# Maximum resistivity of a compensated semiconductor: semi-insulating 4H-SiC at 700 K

## Problem

Four samples of semi-insulating 4H-SiC differ in their compensation. At 700 K each gives a resistivity $\rho$ and a signed Hall mobility $y$. The readings below were made for this exercise and rounded as data are.

| Sample | $\rho$ (Ω cm) | $y$ (cm²/(V s)) |
|---|---|---|
| 1 | 1.17 × 10⁸ | −111.3 |
| 2 | 2.72 × 10⁸ | −52.4 |
| 3 | 1.33 × 10⁸ | 12.2 |
| 4 | 2.18 × 10⁸ | −89.6 |

Each $\rho$ has a relative standard error of 0.01, and each $y$ has a standard error of 0.5 cm²/(V s). Rounding is included, and all eight errors are independent.

**Premises.** The samples are homogeneous and in thermal equilibrium, with nondegenerate carriers, so $np=n_i^2$. They share the same $n_i$, electron mobility $\mu_n$ and hole mobility $\mu_p$. Current flows in the basal plane, where the mobilities are isotropic, and the magnetic field $B_z$ lies along the $c$ axis. Carriers obey a linear drift law with one mobility per carrier type, and the Hall field is taken to first order in $B_z$.

**Conventions.** The elementary charge $e$ and both mobilities are positive. The signed Hall mobility is $y=E_y/(E_xB_z)$ at $J_y=0$, which is positive for holes alone.

- (a) Find the largest resistivity that compensation can produce, and the carrier densities at which it occurs. [4]
- (b) Derive a relation between $y$ and $\rho$ that contains no carrier density. [5]
- (c) Infer $\mu_n$, $\mu_p$, $n_i$ and the maximum resistivity from samples 1 to 3. [5]
- (d) Find the carrier densities and the net fixed charge of these samples, and the fixed charge at the maximum. [4]
- (e) Derive the standard errors of the inferred parameters. [5]
- (f) Test the model with sample 4. [2]

## Solution

### (a) The maximum [4]

Electrons and holes conduct in parallel:

$$\frac1\rho=e(n\mu_n+p\mu_p).$$

The product of the two terms in the bracket is fixed, because $np=n_i^2$:

$$(n\mu_n)(p\mu_p)=n_i^2\mu_n\mu_p .$$

The sum of two positive numbers is at least twice the square root of their product, with equality when the numbers are equal. Hence

$$\rho\le\rho_m=\frac{1}{2en_i\sqrt{\mu_n\mu_p}},\tag{1}$$

and equality requires $n\mu_n=p\mu_p$. Together with $np=n_i^2$ this gives

$$n_m=n_i\sqrt{\frac{\mu_p}{\mu_n}},\qquad p_m=n_i\sqrt{\frac{\mu_n}{\mu_p}}.\tag{2}$$

At the maximum the two carrier types carry equal currents. Their densities are equal there only if their mobilities are equal.

*Marks: 1 for the conductivity, 2 for the bound, 1 for the densities.*

### (b) Eliminating the carrier densities [5]

To first order in $B_z$, the drift velocities along $y$ are

$$v_{p,y}=\mu_pE_y-\mu_p^2E_xB_z,\qquad v_{n,y}=-\mu_nE_y-\mu_n^2E_xB_z .$$

The transverse current is $J_y=e(pv_{p,y}-nv_{n,y})$. Setting it to zero gives

$$y=\frac{p\mu_p^2-n\mu_n^2}{p\mu_p+n\mu_n}.\tag{3}$$

Let $S=\mu_n+\mu_p$. Subtracting (3) from $\mu_p$, and adding it to $\mu_n$, gives

$$\mu_p-y=S\,\frac{n\mu_n}{n\mu_n+p\mu_p},\qquad
\mu_n+y=S\,\frac{p\mu_p}{n\mu_n+p\mu_p}.\tag{4}$$

Each fraction is the share of the current carried by one carrier type. Both shares are positive, so $-\mu_n<y<\mu_p$.

Multiply the two relations in (4). The numerator contains $np=n_i^2$, and the denominator is $1/(e\rho)^2$. Therefore

$$(\mu_p-y)(\mu_n+y)=\beta\rho^2,\qquad
\beta=e^2n_i^2\mu_n\mu_pS^2=\frac{S^2}{4\rho_m^2}.\tag{5}$$

Completing the square turns this into an ellipse in the plane of $y$ and $\rho$:

$$\left(\frac{y-(\mu_p-\mu_n)/2}{S/2}\right)^2+\left(\frac{\rho}{\rho_m}\right)^2=1 .$$

Its highest point is the maximum resistivity, at $y=(\mu_p-\mu_n)/2$. Its two ends on the $y$ axis are $-\mu_n$ and $\mu_p$.

*Marks: 2 for (3), 2 for the elimination, 1 for identifying $\rho_m$.*

### (c) Inferring the parameters [5]

Expanding (5) gives an equation linear in three unknowns:

$$y^2=\alpha y-\beta\rho^2+\gamma,\qquad \alpha=\mu_p-\mu_n,\qquad \gamma=\mu_n\mu_p .\tag{6}$$

Subtract the equation of sample 3 from those of samples 1 and 2, and divide by $y_i-y_3$:

$$y_i+y_3=\alpha-\beta q_i,\qquad q_i=\frac{\rho_i^2-\rho_3^2}{y_i-y_3},\qquad i=1,2 .$$

The difference of these two equations gives $\beta$, and back-substitution gives the rest:

$$\beta=\frac{y_1-y_2}{q_2-q_1},\qquad
\alpha=y_1+y_3+\beta q_1,\qquad
\gamma=y_3^2-\alpha y_3+\beta\rho_3^2 .\tag{7}$$

The data give $\alpha=$ −97.0 cm²/(V s) and $\gamma=$ 2480 cm⁴/(V² s²).

The numbers $\mu_p$ and $-\mu_n$ have sum $\alpha$ and product $-\gamma$. They are the roots of $x^2-\alpha x-\gamma=0$. Since $\gamma>0$, one root is positive and the other negative, which fixes the assignment:

$$\mu_p=\frac{\sqrt{\alpha^2+4\gamma}+\alpha}{2},\qquad
\mu_n=\frac{\sqrt{\alpha^2+4\gamma}-\alpha}{2}.$$

From (5), the other two quantities are

$$n_i=\frac{\sqrt\beta}{eS\sqrt{\mu_n\mu_p}},\qquad \rho_m=\frac{S}{2\sqrt\beta}.\tag{8}$$

The inferred values are:

- $\mu_n=$ 118 cm²/(V s)
- $\mu_p=$ 21.1 cm²/(V s)
- $n_i=$ 2.30 × 10⁸ cm⁻³
- $\rho_m=$ 2.72 × 10⁸ Ω cm

For $n=p=n_i$ the resistivity would be $\rho_i=1/(en_iS)$, or 1.95 × 10⁸ Ω cm. The ratio $\rho_m/\rho_i=S/(2\sqrt{\mu_n\mu_p})$ is 1.40. Suitable compensation therefore makes the model more resistive than its intrinsic state.

*Marks: 1 for the linear form, 2 for its solution, 1 for the choice of roots, 1 for $n_i$ and $\rho_m$.*

### (d) Carrier densities and fixed charge [4]

The current shares in (4) give the densities directly:

$$n=\frac{\mu_p-y}{eS\mu_n\rho},\qquad p=\frac{\mu_n+y}{eS\mu_p\rho}.$$

Let $N$ be the density of ionised donors minus that of ionised acceptors, including charged deep levels and counting each centre by its charge in units of $e$. Neutrality requires $N=n-p$.

Let $E_i$ be the Fermi energy at which $n=p$. For nondegenerate carriers,

$$E_F-E_i=k_BT\ln\frac{n}{n_i}.$$

| Sample | $n$ (cm⁻³) | $p$ (cm⁻³) | $N$ (cm⁻³) | $E_F-E_i$ (meV) |
|---|---|---|---|---|
| 1 | 4.30 × 10⁸ | 1.23 × 10⁸ | 3.07 × 10⁸ | 37.8 |
| 2 | 1.03 × 10⁸ | 5.14 × 10⁸ | −4.12 × 10⁸ | −48.6 |
| 3 | 2.53 × 10⁷ | 2.09 × 10⁹ | −2.06 × 10⁹ | −133 |

Sample 2 has a negative Hall mobility although its holes outnumber its electrons. Equation (3) explains this: $y$ is negative whenever $p/n<(\mu_n/\mu_p)^2$, and here $\mu_n>\mu_p$. The sign of $y$ does not by itself give the sign of $n-p$.

At the maximum, (2) gives

$$N_m=n_m-p_m=-n_i\frac{\mu_n-\mu_p}{\sqrt{\mu_n\mu_p}},\qquad
E_F-E_i=-\frac{k_BT}{2}\ln\frac{\mu_n}{\mu_p}.$$

These are −4.47 × 10⁸ cm⁻³ and −52.0 meV. The maximum thus needs a net negative fixed charge and a Fermi level below $E_i$.

*Marks: 1 for the densities, 1 for neutrality, 1 for the Fermi levels, 1 for the maximum.*

### (e) Propagation of errors [5]

Take the logarithm of (5), with $\beta$ written in terms of $\rho_m$:

$$\ln(\mu_p-y)+\ln(\mu_n+y)-2\ln S+\ln4=2\ln\rho-2\ln\rho_m .$$

Small changes in the data and the parameters must preserve this equation for each sample. To first order,

$$a_i\,\delta\ln\mu_p+b_i\,\delta\ln\mu_n+2\,\delta\ln\rho_m
=k_i\,\delta y_i+2\,\delta\ln\rho_i,\tag{9}$$

with coefficients

$$a_i=\frac{\mu_p}{\mu_p-y_i}-\frac{2\mu_p}{S},\qquad
b_i=\frac{\mu_n}{\mu_n+y_i}-\frac{2\mu_n}{S},\qquad
k_i=\frac1{\mu_p-y_i}-\frac1{\mu_n+y_i}.$$

Let $J$ be the matrix with rows $(a_i,b_i,2)$ for $i=1,2,3$. Write $\sigma_y$ for the standard error of $y$ and $r$ for the relative standard error of $\rho$. The right side of (9) has variance

$$s_i^2=k_i^2\sigma_y^2+4r^2 .$$

The readings are independent, so the covariance matrix of $(\ln\mu_p,\ln\mu_n,\ln\rho_m)$ is

$$V=J^{-1}\,\mathrm{diag}(s_1^2,s_2^2,s_3^2)\,(J^{-1})^{T}.\tag{10}$$

Equation (1) gives the error of $n_i$, including the correlations between the other parameters:

$$\delta\ln n_i=g\begin{pmatrix}\delta\ln\mu_p\\ \delta\ln\mu_n\\ \delta\ln\rho_m\end{pmatrix},\qquad
g=\left(-\tfrac12,-\tfrac12,-1\right),\qquad
\operatorname{var}(\ln n_i)=gVg^T .$$

The diagonal elements of $V$ are relative variances. Multiplying their square roots by the parameter values gives the standard errors:

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $\mu_n$ | 118 | 0.58 | cm²/(V s) |
| $\mu_p$ | 21.1 | 0.61 | cm²/(V s) |
| $\rho_m$ | 2.72 × 10⁸ | 2.7 × 10⁶ | Ω cm |
| $n_i$ | 2.30 × 10⁸ | 3.4 × 10⁶ | cm⁻³ |

The coefficients show how a reading at the top of the ellipse acts. There $\mu_p-y=\mu_n+y=S/2$, so $a=b=k=0$, and (9) reduces to $\delta\ln\rho_m=\delta\ln\rho$. Such a reading passes its relative resistivity error to $\rho_m$, and its Hall error drops out to first order.

For $n_i$, let $h=gJ^{-1}$. Sample $i$ then contributes $h_i^2s_i^2$ to the variance of $\ln n_i$. The shares of samples 1, 2 and 3 are 4.4 %, 8.2 % and 87 %. Sample 3 supplies more than half, so its readings are the first to improve if $n_i$ is to be known better.

*Marks: 2 for (9), 2 for the covariance, 1 for the error of $n_i$.*

### (f) Test with sample 4 [2]

Sample 4 was not used in the inference. Its Hall mobility and (5) predict

$$\rho_{4,\mathrm{pred}}=\frac{2\rho_m}{S}\sqrt{(\mu_p-y_4)(\mu_n+y_4)},$$

which is 2.20 × 10⁸ Ω cm. Let $d=\ln(\rho_4/\rho_{4,\mathrm{pred}})$, and let $j_4=(a_4,b_4,2)$. The errors of sample 4 are independent of those in $V$, so

$$\operatorname{var}(d)=\frac14\left(s_4^2+j_4Vj_4^T\right).$$

The result is $d=$ −0.0080, with standard error 0.016. The deviation is smaller than one standard error, so sample 4 is consistent with the common values of $\mu_n$, $\mu_p$ and $n_i$ at this level.

The resistivity rises to a single maximum $\rho_m$ between the two ends of the ellipse, and sample 2 lies almost at the top. The curve is (5) at 700 K, with $\mu_n$, $\mu_p$ and $\rho_m$ fixed at the values inferred from samples 1 to 3, so it passes through those three points. Sample 4, which had no part in fixing the curve, falls close to it.

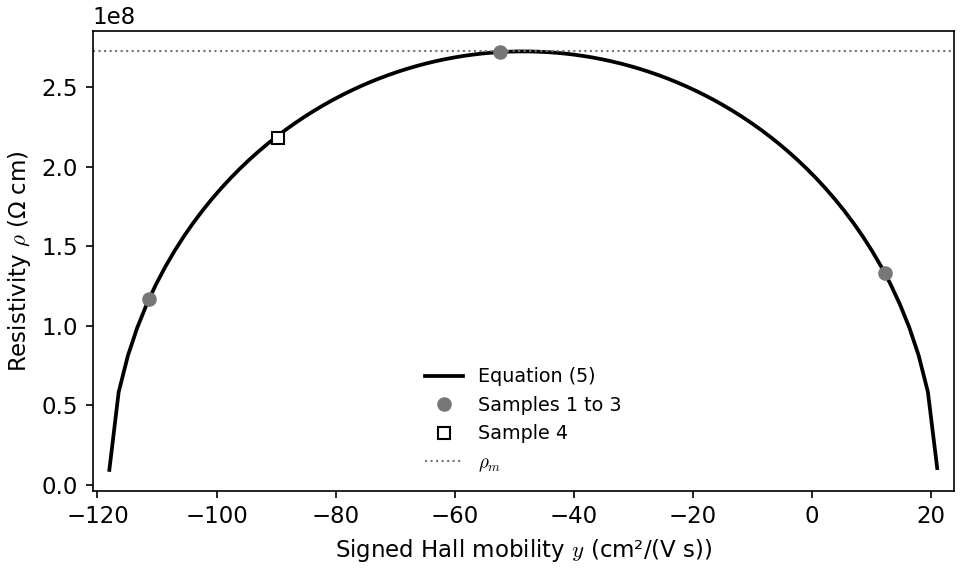

*Marks: 1 for the prediction, 1 for comparing it with the combined error.*